# Dot size and step phase from the valley splitting on a vicinal interface

## The data

A quantum dot is moved across the steps of a Si/SiGe interface with a miscut $\gamma$ of 0.1°, and its valley splitting $E_v$ is recorded. The readings are made for this exercise and rounded as data are. Minima of $E_v$ recur every 78 nm, and $d$ denotes the distance of the dot centre from the nearest minimum.

| Reading | $d$ (nm) | $E_v$ (μeV) |
|---|---|---|
| $E_A$, midway between minima | 39 | 200 |
| $E_B$, at a minimum | 0 | 47 |
| $E_C$ | 12 | 152 |
| $E_D$ | 5 | 85 |

Each energy has an independent standard error $\sigma$ of 2 μeV. All lateral distances share one calibration factor, whose relative standard error $s$ is 2% and is independent of the energy errors. Miscut angles are taken as free of error.

The problem is to find the splitting $E_0$ of a flat interface, the valley phase $\theta$ per step and the dot radius $l$, and then to predict the splitting of the same dot at a miscut $\gamma'$ of 1°, each with its error.

## The staircase model

The model has two valleys at wave numbers $\pm k_0$ along the growth axis. They share one orbital envelope and are coupled, to first order, by a matrix element $\Delta$, so that $E_v=2|\Delta|$. Raising a flat interface by a height $z$ multiplies $\Delta$ by $e^{2ik_0z}$, which fixes our sign convention.

The interface is a regular staircase of straight steps of height $h$, without alloy disorder. Terrace $j$ occupies $|x-jw|<w/2$ and lies at height $jh$, with $w=h/\tan\gamma$. We assume that the vertical envelope follows the local height, so that every terrace couples the valleys with the same strength and with phase $j\theta$, where $\theta=2k_0h$. We also assume that the steps leave the lateral density of a dot centred at $X$ undeformed:

$$\rho(x)=\frac{1}{\sqrt{\pi}\,l}\,e^{-(x-X)^2/l^2}.$$

With $f(x)=e^{ij\theta}$ on terrace $j$, the splitting is

$$E_v(X)=E_0|F(X)|,\qquad F(X)=\int_{-\infty}^{\infty}\rho(x)f(x)\,dx. \tag{1}$$

Neither $\theta\to-\theta$ nor $\theta\to\theta+2\pi$ changes $|F|$, so the data cannot select a branch. We assume $0<2k_0h<\pi$.

The function $f(x)e^{-i\theta x/w}$ has period $w$. Its Fourier series gives

$$f(x)=\sum_{n=-\infty}^{\infty}c_n e^{i\theta_nx/w},\qquad \theta_n=\theta+2\pi n,$$

$$c_n=\frac1w\int_{-w/2}^{w/2}e^{-i\theta_nx/w}\,dx=\frac{\sin(\theta_n/2)}{\theta_n/2}.$$

The average of $e^{iqx}$ over $\rho$ is $e^{iqX}e^{-q^2l^2/4}$. Averaging term by term yields

$$F(X)=\sum_n a_n e^{i\theta_nX/w},\qquad a_n=\frac{\sin(\theta_n/2)}{\theta_n/2}\exp\left(-\frac{\theta_n^2l^2}{4w^2}\right). \tag{2}$$

The term $n=0$ has the wave number $\theta/w=2k_0\tan\gamma$ of a smooth plane with the same tilt. Taken alone, this smooth-tilt harmonic gives the position-independent splitting

$$E_s=E_0\left|\frac{\sin(\theta/2)}{\theta/2}\right|e^{-G},\qquad G=\frac{\theta^2l^2}{4w^2}. \tag{3}$$

The other harmonics add to it as complex amplitudes. Since $|\sin(\theta_n/2)|$ is the same for every $n$ and $\theta_n^2-\theta^2=4\pi n(\theta+\pi n)$, the triangle inequality gives

$$\left|\frac{E_v}{E_s}-1\right|\le\eta,\qquad \eta=\sum_{n\ne0}\left|\frac{\theta}{\theta_n}\right|\exp\left[-\pi n(\theta+\pi n)\frac{l^2}{w^2}\right]. \tag{4}$$

Equation (2) implies $F(X+w)=e^{i\theta}F(X)$, so $E_v$ has period $w$. We identify the spacing of the minima with $w$.

## Inversion

To invert in closed form, we suppose that the dot is narrow compared with a terrace and check this afterwards. A dot at a distance $d\le w/2$ from a step has the weights $\tfrac12[1\pm\operatorname{erf}(d/l)]$ on the near and far sides. If all other steps are dropped, these weights multiply the phase factors $1$ and $e^{i\theta}$, and Eq. (1) becomes

$$E_v^2=E_0^2\left[\cos^2\frac\theta2+\sin^2\frac\theta2\,\operatorname{erf}^2\frac dl\right]. \tag{5}$$

The minimum therefore lies on the step. For reading $A$, at the terrace centre, we drop every step and set $E_A=E_0$.

Both replacements change $f$ by at most 2 in modulus and leave it unchanged within $w/2$ of the dot centre. The weight beyond that distance is $\operatorname{erfc}(w/2l)$, so the error in each splitting is at most

$$\epsilon=2E_0\operatorname{erfc}\frac{w}{2l}. \tag{6}$$

Define $S=\sqrt{E_A^2-E_B^2}$ and $\zeta=d_C/l$, where $d_C$ is the distance for reading $C$. Equation (5) then gives

$$E_0=E_A,\qquad \theta=2\arccos\frac{E_B}{E_A},\qquad \operatorname{erf}\zeta=u\equiv\frac{\sqrt{E_C^2-E_B^2}}{S}. \tag{7}$$

Because $0<E_B<E_C<E_A$ and the error function is monotonic, these equations have one solution on the chosen branch. The data give $\theta$ = 2.667 rad, $u$ = 0.744 and $\zeta$ = 0.802, hence $l$ = 15.0 nm.

With these values $\epsilon$ is 0.090 μeV, less than a tenth of $\sigma$, which justifies dropping the other steps. The series (2), summed over $|n|\le12$, returns 199.9, 47.0 and 152.0 μeV for readings $A$, $B$ and $C$. For reading $D$, which did not enter the inversion, it predicts 84.9 μeV, within $\sigma$ of the datum.

The inferred parameters fix the harmonics:

| $n$ | $c_n$ | $e^{-\theta_n^2l^2/4w^2}$ | $a_n$ |
|---|---|---|---|
| −3 | 0.120 | 0.090 | 0.011 |
| −2 | -0.196 | 0.406 | -0.080 |
| −1 | 0.538 | 0.887 | 0.477 |
| 0 | 0.729 | 0.937 | 0.683 |
| 1 | -0.217 | 0.479 | -0.104 |
| 2 | 0.128 | 0.119 | 0.015 |

Here $G$ = 0.0654, $E_s$ = 137 μeV and $\eta$ = 1.01, so Eq. (4) does not confine $E_v$ to the neighbourhood of $E_s$. The two largest harmonics, $n=0$ and $n=-1$, add at the terrace centre and subtract on the step $X=w/2$, where Eq. (2) multiplies $a_n$ by $e^{i\theta_n/2}=(-1)^ne^{i\theta/2}$.

## Propagation of errors

We work to first order in the data errors, with the index $i$ running over $A$, $B$ and $C$. Differentiating $\cos(\theta/2)=E_B/E_A$ and using $S=E_A\sin(\theta/2)$ gives

$$\delta\theta=\sum_i t_i\,\delta E_i,\qquad t_A=\frac{2E_B}{E_AS},\quad t_B=-\frac2S,\quad t_C=0. \tag{8}$$

Differentiating $u^2S^2=E_C^2-E_B^2$ gives

$$uS^2\,\delta u=E_C\,\delta E_C-u^2E_A\,\delta E_A-(1-u^2)E_B\,\delta E_B,$$

while $\delta u=(2/\sqrt\pi)e^{-\zeta^2}\delta\zeta$. The length calibration cancels from $l/w=d_C/(\zeta w)$, so $\delta\ln(l/w)=-\delta\zeta/\zeta$. Thus

$$\delta\ln\frac lw=\sum_i p_i\,\delta E_i,\qquad p_A=Ku^2E_A,\quad p_B=K(1-u^2)E_B,\quad p_C=-KE_C, \tag{9}$$

with $K=\sqrt\pi\,e^{\zeta^2}/(2\zeta uS^2)$.

Independent errors add in quadrature. The calibration enters $l$, $h=w\tan\gamma$ and $k_0=\theta/2h$, so that

$$\sigma_\theta^2=\sigma^2\sum_i t_i^2,\qquad \frac{\sigma_l^2}{l^2}=s^2+\sigma^2\sum_i p_i^2,\qquad \frac{\sigma_h}{h}=s,\qquad \frac{\sigma_{k_0}^2}{k_0^2}=s^2+\frac{\sigma_\theta^2}{\theta^2}.$$

The parameters of the model are therefore:

| Parameter | Value and standard error |
|---|---|
| $E_0$ | 200 ± 2 μeV |
| $\theta$ | 2.67 ± 0.02 rad |
| $l$ | 15.0 ± 0.5 nm |
| $h$ | 0.136 ± 0.003 nm |
| $k_0$ | 9.8 ± 0.2 nm⁻¹ |

The errors of $E_0$, $\theta$ and $l$ are correlated because these quantities share readings. To carry them into $E_s$, we differentiate the logarithm of Eq. (3),

$$\delta\ln E_s=\frac{\delta E_A}{E_A}+M\,\delta\theta-2G\,\delta\ln\frac lw,\qquad M=\frac12\cot\frac\theta2-\frac{1+2G}{\theta},$$

and collect the coefficient of each reading before squaring:

$$b_i=\frac{\delta_{iA}}{E_A}+Mt_i-2Gp_i,\qquad \sigma_{\ln E_s}^2=\sigma^2\sum_i b_i^2. \tag{10}$$

Here $\delta_{iA}$ is 1 for reading $A$ and 0 otherwise. A relative error in $l/w$ enters $\ln E_s$ multiplied by $-2G$.

## Prediction for the steeper wafer

We assume that $E_0$, $h$, $\theta$ and $l$ are unchanged at the miscut $\gamma'$. The terrace width becomes $w'=w\tan\gamma/\tan\gamma'$ = 7.80 nm, and the exponent grows to $G'$ = 6.54. Since $w'$ is a fixed multiple of $w$, the length calibration cancels again, and Eq. (10) holds with $G'$ in place of $G$. Raising one reading by $\sigma$ produces the following shifts:

| Reading raised | $\delta\theta$ (rad) | $\delta\ln(l/w)$ | $\delta\ln E_s$ at $\gamma$ | $\delta\ln E_s$ at $\gamma'$ |
|---|---|---|---|---|
| $E_A$ | 0.0048 | 0.0165 | 0.0064 | -0.231 |
| $E_B$ | -0.0206 | 0.0031 | 0.0058 | 0.065 |
| $E_C$ | 0 | -0.0227 | 0.0030 | 0.297 |
| Quadrature sum | 0.0211 | 0.0283 | 0.0091 | 0.382 |

On the steeper wafer Eq. (4) gives $\eta$ = 0.0031, so the smooth-tilt harmonic represents the splitting to 0.31% at every dot position. Equation (3) predicts $E_v$ = 0.21 μeV, and one standard error in its logarithm corresponds to a factor of 1.5. This uncertainty exceeds the bound on all other harmonics together, and its largest part comes from reading $E_C$, through the dot radius in the Gaussian exponent.

The full series (2), for a dot at a terrace centre and on a step, is compared with the smooth-tilt splitting $E_s$ as the miscut varies at fixed $E_0$ = 200 μeV, $\theta$ = 2.67 rad, $l$ = 15.0 nm and $h$ = 0.136 nm. At $\gamma$ = 0.1° the dot is narrow compared with a terrace, and the two positions give the readings $E_A$ and $E_B$, far above and below $E_s$. As the terraces become narrower than the dot, both curves merge with $E_s$ and follow its Gaussian fall to 0.21 μeV at $\gamma'$ = 1°.

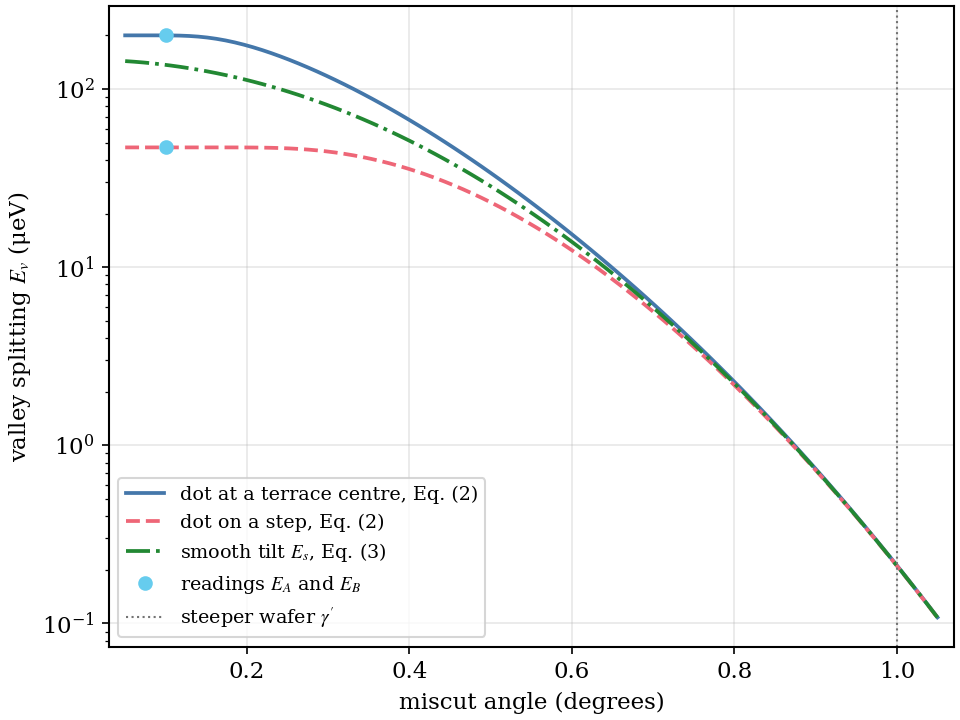

